\section*{First-order diffraction by a shallow dielectric relief (TE)}

A plane wave falls on a periodic relief between two dielectrics, with its electric field parallel to the grooves. This page derives the amplitude of each reflected order to first order in the relief height. An integral identity for the amplitudes comes first, and the height is made small afterwards.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item All fields carry the time factor $e^{-i\omega t}$, and $k_0=\omega/c$. An absorbing medium then has $\operatorname{Im}\varepsilon>0$.
\item The $z$ axis points up. Medium 1 fills $z>h(x)$ and medium 2, the substrate, fills $z<h(x)$. Positive $h$ therefore means substrate material standing above the plane $z=0$.
\item Both media are isotropic and nonmagnetic. $\varepsilon_1$ is real and positive; $\varepsilon_2\neq\varepsilon_1$ is real and positive or has a positive imaginary part.
\item The relief has period $\Lambda$, does not depend on $y$, and obeys $|h(x)|\le a$. It may have vertical walls. Its Fourier coefficients are
\begin{equation}
h_m=\frac1\Lambda\int_0^\Lambda h(x)\,e^{-2\pi i m x/\Lambda}\,dx .
\end{equation}
\item The incident wave comes from above with unit amplitude and $\mathbf E=E\,\hat{\mathbf y}$ (TE).
\end{itemize}

For incidence at the angle $\theta$ from the normal, order $m$ has the wave numbers
\begin{equation}
\begin{aligned}
k_m&=\sqrt{\varepsilon_1}\,k_0\sin\theta+\frac{2\pi m}{\Lambda},\\
k_{z,m}&=\sqrt{\varepsilon_1k_0^2-k_m^2},\qquad
k'_{z,m}=\sqrt{\varepsilon_2k_0^2-k_m^2}.
\end{aligned}
\end{equation}
The prime marks the substrate. Each root is taken with a positive imaginary part, or positive if it is real. We assume $k_{z,m}\neq0$ for the order considered and $k_{z,0}>0$.

\subsection*{2. The scalar problem}

Maxwell's equations read $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$. Since $E$ does not depend on $y$, $\nabla\cdot\mathbf E=\partial_yE=0$. Eliminating $\mathbf H$ gives
\begin{equation}
\nabla^2E+k_0^2\,\varepsilon(x,z)\,E=0 .
\label{eq:helm}
\end{equation}
Tangential $\mathbf E$ is continuous at the surface. So are both components of $\mathbf H$, because the permeability is the same on both sides. Hence $E$ and $\nabla E$ are continuous.

Periodicity of the relief makes $E(x,z)e^{-ik_0x\sqrt{\varepsilon_1}\sin\theta}$ periodic in $x$, so
\begin{equation}
E(x,z)=\sum_m u_m(z)\,e^{ik_mx}.
\end{equation}
Above the relief, $z>a$, the medium is homogeneous and the diffracted waves are outgoing:
\begin{equation}
u_m(z)=\delta_{m0}\,e^{-ik_{z,0}z}+r_m\,e^{ik_{z,m}z}.
\label{eq:top}
\end{equation}
Below it, $z<-a$, each $u_m$ is proportional to $e^{-ik'_{z,m}z}$. The amplitudes $r_m$ are what we want.

\subsection*{3. The flat interface as a test field}

Let $\bar\varepsilon(z)$ be $\varepsilon_1$ for $z>0$ and $\varepsilon_2$ for $z<0$. For a unit wave incident on this flat interface with lateral wave number $k_m$, the field profile is
\begin{equation}
\varphi_m(z)=
\begin{cases}
e^{-ik_{z,m}z}+\rho_m e^{ik_{z,m}z}, & z>0,\\
\tau_m e^{-ik'_{z,m}z}, & z<0.
\end{cases}
\end{equation}
Continuity of $\varphi_m$ and of its derivative at $z=0$ gives $1+\rho_m=\tau_m$ and $k_{z,m}(1-\rho_m)=k'_{z,m}\tau_m$. Therefore
\begin{equation}
\rho_m=\frac{k_{z,m}-k'_{z,m}}{k_{z,m}+k'_{z,m}},\qquad
\tau_m=\frac{2k_{z,m}}{k_{z,m}+k'_{z,m}} .
\label{eq:fresnel}
\end{equation}
The denominator cannot vanish, because
\begin{equation}
(k_{z,m}+k'_{z,m})(k_{z,m}-k'_{z,m})=(\varepsilon_1-\varepsilon_2)k_0^2\neq0 .
\label{eq:nonzero}
\end{equation}

As a test field take $\psi_m(x,z)=\varphi_m(z)e^{-ik_mx}$. It satisfies $\nabla^2\psi_m+k_0^2\bar\varepsilon\psi_m=0$. The sign of its lateral phase is chosen so that $\psi_mE$ is periodic in $x$.

\subsection*{4. An identity for the amplitudes}

Multiply (\ref{eq:helm}) by $\psi_m$, multiply the equation of $\psi_m$ by $E$, and subtract:
\begin{equation}
\psi_m\nabla^2E-E\nabla^2\psi_m=-k_0^2\,\delta\varepsilon\,\psi_mE,
\qquad \delta\varepsilon=\varepsilon-\bar\varepsilon .
\end{equation}
Integrate over one period in $x$ and over $-Z<z<Z$ with $Z>a$. Green's theorem turns the left side into a boundary integral, whose parts are as follows.

\begin{itemize}
\item \emph{Sides.} The integrand is periodic in $x$ and the outward normals are opposite, so the two sides cancel.
\item \emph{Bottom.} The $x$ integral selects $u_m$. Both $u_m$ and $\varphi_m$ are proportional to $e^{-ik'_{z,m}z}$, so $\varphi_mu_m'-u_m\varphi_m'=0$. Here the primes on $u_m$ and $\varphi_m$ mean $d/dz$.
\item \emph{Top.} The $x$ integral again selects $u_m$ and gives $\Lambda(\varphi_mu_m'-u_m\varphi_m')$ at $z=Z$.
\end{itemize}

For the top, insert (\ref{eq:top}). The outgoing part $r_me^{ik_{z,m}z}$ contributes
\begin{equation}
\begin{aligned}
&r_m\bigl(e^{-ik_{z,m}z}+\rho_me^{ik_{z,m}z}\bigr)ik_{z,m}e^{ik_{z,m}z}\\
&\quad-r_me^{ik_{z,m}z}\bigl(-ik_{z,m}e^{-ik_{z,m}z}+ik_{z,m}\rho_me^{ik_{z,m}z}\bigr)
=2ik_{z,m}r_m .
\end{aligned}
\end{equation}
For $m=0$ the incident part $e^{-ik_{z,0}z}$ adds $-2ik_{z,0}\rho_0$ by the same calculation. Dividing by $2ik_{z,m}\Lambda$ gives
\begin{equation}
r_m-\rho_0\delta_{m0}=\frac{ik_0^2}{2k_{z,m}}\,\frac1\Lambda
\int_0^\Lambda\!dx\int\!dz\;\delta\varepsilon(x,z)\,\varphi_m(z)\,e^{-ik_mx}E(x,z).
\label{eq:exact}
\end{equation}
No small quantity has been used so far. The integrand is confined to the strip $|z|\le a$, because $\delta\varepsilon=0$ outside it, but it still contains the unknown field $E$.

\subsection*{5. The field inside a shallow relief}

Let $E_0=\varphi_0(z)e^{ik_{m=0}x}$ be the field of the flat interface. We show that $E-E_0$ is of order $a$ in the strip. The difference is outgoing and obeys
\begin{equation}
(\nabla^2+k_0^2\bar\varepsilon)(E-E_0)=-k_0^2\,\delta\varepsilon\,E .
\end{equation}
Let $G$ be the outgoing Green function of the flat interface for a source $-\delta(x-x')\delta(z-z')$ repeated with the Bloch phase of the incident wave. It exists because each of its Fourier components has the nonzero denominator of (\ref{eq:nonzero}). Then
\begin{equation}
E-E_0=k_0^2\int G\,\delta\varepsilon\,E\,dx'\,dz' ,
\end{equation}
taken over one period. In two dimensions $G$ has a logarithmic singularity, which is integrable along $x'$. The integral of $|G|$ over the strip is therefore at most $Ca$, with $C$ independent of $a$ for $a$ below a fixed bound. It follows that
\begin{equation}
\sup|E-E_0|\le k_0^2\,|\varepsilon_2-\varepsilon_1|\,Ca\,\sup|E| ,
\end{equation}
with both suprema taken over the strip. Once the factor before $\sup|E|$ is at most $1/2$, the triangle inequality gives $\sup|E|\le2\sup|E_0|$. Thus $E=E_0+O(a)$.

Both $\varphi_0$ and $\varphi_m$ have bounded derivatives, so they differ from their values at $z=0$ by $O(a)$. In the strip,
\begin{equation}
E=\tau_0e^{ik_{m=0}x}+O(a),\qquad \varphi_m=\tau_m+O(a).
\label{eq:strip}
\end{equation}

\subsection*{6. The first-order amplitude}

Where $h>0$, substrate material has replaced medium 1 in $0<z<h$, and $\delta\varepsilon=\varepsilon_2-\varepsilon_1$. Where $h<0$, medium 1 has replaced the substrate in $h<z<0$, and $\delta\varepsilon=-(\varepsilon_2-\varepsilon_1)$. In both cases
\begin{equation}
\int\delta\varepsilon\,dz=(\varepsilon_2-\varepsilon_1)\,h(x).
\end{equation}
Insert this and (\ref{eq:strip}) into (\ref{eq:exact}). The strip has a height of order $a$, so the $O(a)$ errors in the integrand change the integral by $O(a^2)$. The remaining phase is $e^{-i(k_m-k_{m=0})x}=e^{-2\pi imx/\Lambda}$, and the $x$ integral produces $h_m$:
\begin{equation}
r_m-\rho_0\delta_{m0}=\frac{ik_0^2(\varepsilon_2-\varepsilon_1)h_m\,\tau_0\tau_m}{2k_{z,m}}+O(a^2).
\label{eq:tautau}
\end{equation}
With (\ref{eq:fresnel}), $\tau_m/(2k_{z,m})=1/(k_{z,m}+k'_{z,m})$. For $m\neq0$ this gives
\begin{equation}
\boxed{\;r_m=\frac{2ik_0^2(\varepsilon_2-\varepsilon_1)\,h_m\,k_{z,0}}
{(k_{z,0}+k'_{z,0})(k_{z,m}+k'_{z,m})}+O(a^2)\;}
\label{eq:main}
\end{equation}
To first order, order $m$ responds to the single Fourier coefficient $h_m$.

\subsection*{7. Check: a raised plane}

Let $h(x)=s$ be constant. The surface is then a flat interface at $z=s$. The incident wave has the value $e^{-ik_{z,0}s}$ there and the reflected wave $r_0e^{ik_{z,0}s}$, so
\begin{equation}
r_0=\rho_0e^{-2ik_{z,0}s}=\rho_0-2ik_{z,0}s\,\rho_0+O(s^2).
\end{equation}
Equation (\ref{eq:tautau}) with $h_0=s$ and $k_0^2(\varepsilon_2-\varepsilon_1)=k_{z,0}'^2-k_{z,0}^2$ gives the change
\begin{equation}
\frac{2ik_{z,0}s\,(k_{z,0}'^2-k_{z,0}^2)}{(k_{z,0}+k'_{z,0})^2}
=-2ik_{z,0}s\,\rho_0 .
\end{equation}
The two agree in factor and sign.

\subsection*{8. Diffraction efficiency}

The time-averaged energy flux along $z$ is
\begin{equation}
S_z=\frac{1}{2\omega\mu_0}\operatorname{Re}\bigl(iE\,\partial_zE^*\bigr).
\end{equation}
A propagating wave $r_me^{ik_mx+ik_{z,m}z}$ has $S_z=k_{z,m}|r_m|^2/(2\omega\mu_0)$. The incident wave carries $k_{z,0}/(2\omega\mu_0)$ downwards. The efficiency of a propagating order $m\neq0$ is the ratio of the two. Its leading term is
\begin{equation}
\eta_m=\frac{k_{z,m}}{k_{z,0}}|r_m|^2
\simeq\frac{4k_0^4|\varepsilon_2-\varepsilon_1|^2|h_m|^2\,k_{z,0}k_{z,m}}
{|k_{z,0}+k'_{z,0}|^2\,|k_{z,m}+k'_{z,m}|^2}.
\label{eq:eta}
\end{equation}
At a fixed profile shape, doubling the depth multiplies this leading term by four.

\subsection*{9. Illustration: a silicon grating model}

Consider a grating of depth $d=$ 2 nm in vacuum, with period 500 nm, lit at 405 nm and at 30 degrees from the normal. The substrate is a model of silicon with an assumed relative permittivity of real part 30 and imaginary part 4. The amplitudes below belong to this model.

The profile is rectangular with equal ridges and grooves. Put $z=0$ halfway up the walls and $x=0$ at the centre of a ridge. Then $h=d/2$ for $|x|<\Lambda/4$ and $h=-d/2$ in the rest of the period, so that for $m\neq0$
\begin{equation}
h_m=d\,\frac{\sin(\pi m/2)}{\pi m},\qquad h_{-1}=\frac d\pi .
\end{equation}
This gives $h_{-1}=$ 0.637 nm.

The lateral wave numbers of orders $-2$, $-1$ and $1$, in units of $k_0$, are −1.12, −0.310 and 1.31. Since $k_m$ grows with $m$, order $-1$ is the one propagating reflected order besides the specular one. The normal wave numbers are:

\begin{center}
\begin{tabular}{lcc}
 & $m=0$ & $m=-1$\\
\hline
$k_{z,m}/k_0$ & 0.866 & 0.951\\
$\operatorname{Re}k'_{z,m}/k_0$ & 5.47 & 5.48\\
$\operatorname{Im}k'_{z,m}/k_0$ & 0.366 & 0.365
\end{tabular}
\end{center}

Equation (\ref{eq:main}) gives $|r_{-1}|=$ 0.0123, and (\ref{eq:eta}) gives an efficiency of 0.0165 percent.

A calculation that keeps higher powers of the depth tests this amplitude. In $|z|<d/2$ the permittivity does not depend on $z$. Let $\varepsilon_n$ be its Fourier coefficients: $\varepsilon_0=(\varepsilon_1+\varepsilon_2)/2$ and $\varepsilon_n=(\varepsilon_2-\varepsilon_1)\sin(\pi n/2)/(\pi n)$ for $n\neq0$. The column $u$ of the $u_m$ obeys
\begin{equation}
u''+k_0^2Au=0,\qquad A_{mn}=\varepsilon_{m-n}-\frac{k_m^2}{k_0^2}\,\delta_{mn}.
\end{equation}
Let $K$ and $K'$ be the diagonal matrices of $k_{z,m}/k_0$ and $k'_{z,m}/k_0$, and let $t$ be the column of fields at the lower face. With $\delta=k_0d$ and the power series
\begin{equation}
C=1-\frac{A\delta^2}{2!}+\frac{A^2\delta^4}{4!}-\dots,\qquad
S=\delta-\frac{A\delta^3}{3!}+\frac{A^2\delta^5}{5!}-\dots,
\end{equation}
the field at the upper face is $Ut$ and its derivative is $k_0Vt$, where
\begin{equation}
U=C-iSK',\qquad V=-AS-iCK'.
\end{equation}
Let the incident wave have unit amplitude at the upper face, and let $e$ be the column with 1 at $m=0$ and 0 elsewhere. The reflected waves drop out of the combination $iKU-V$, which leaves
\begin{equation}
(iKU-V)\,t=2i\,\frac{k_{z,0}}{k_0}\,e,\qquad
r_{-1}=e^{-i(k_{z,0}+k_{z,-1})d/2}\,(Ut)_{-1}.
\end{equation}
The exponential refers both amplitudes back to $z=0$.

Keep the orders $|m|\le5$ and the terms of $C$ and $S$ written above. The solution of this truncated system gives $|r_{-1}|=$ 0.0123. Relative to (\ref{eq:main}), the complex amplitude differs by 0.024 percent. At one tenth of the depth the relative difference is less than one fifth of this value. For the stated model, the first-order efficiency of order $-1$ is 0.0165 percent.

The first-order efficiency $\eta_{-1}$ is plotted against the angle of incidence for the same silicon model, with the depth of 2 nm, the period of 500 nm and the wavelength of 405 nm held fixed. It rises from normal incidence to a maximum at 23.9 degrees, where $k_{-1}=-k_{m=0}$ and the diffracted wave returns along the incident beam. Beyond this angle it falls towards zero at grazing incidence.

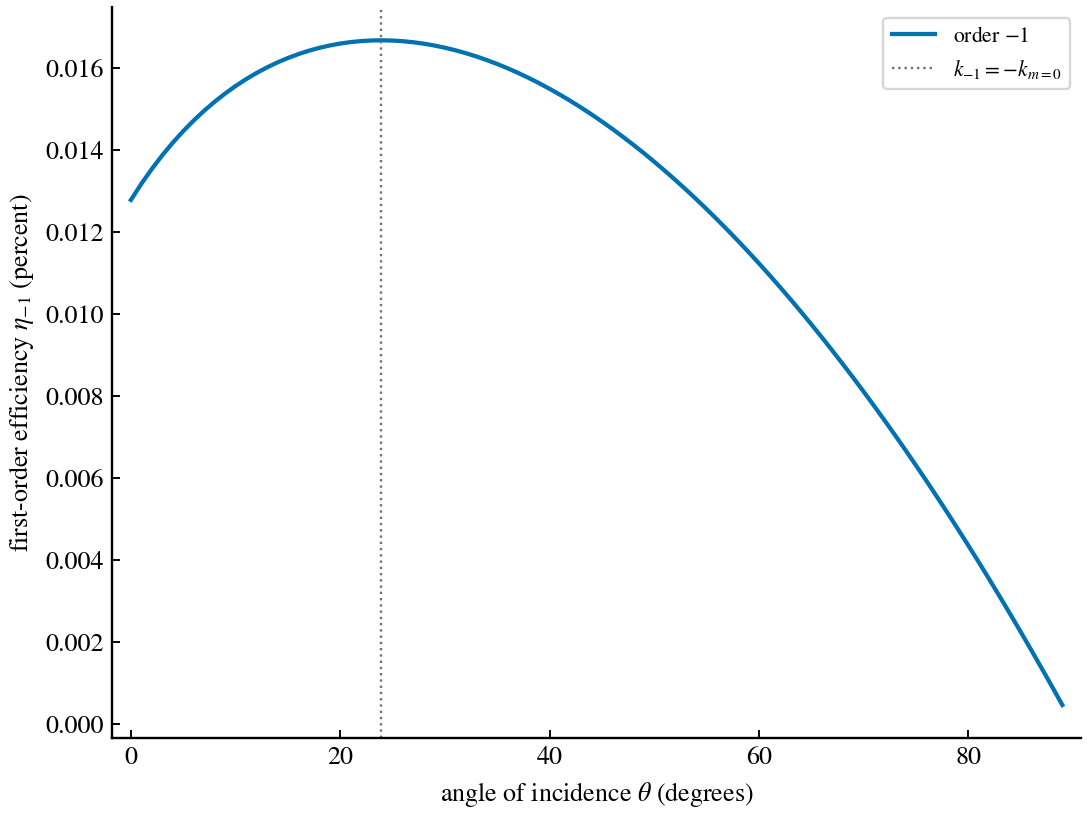

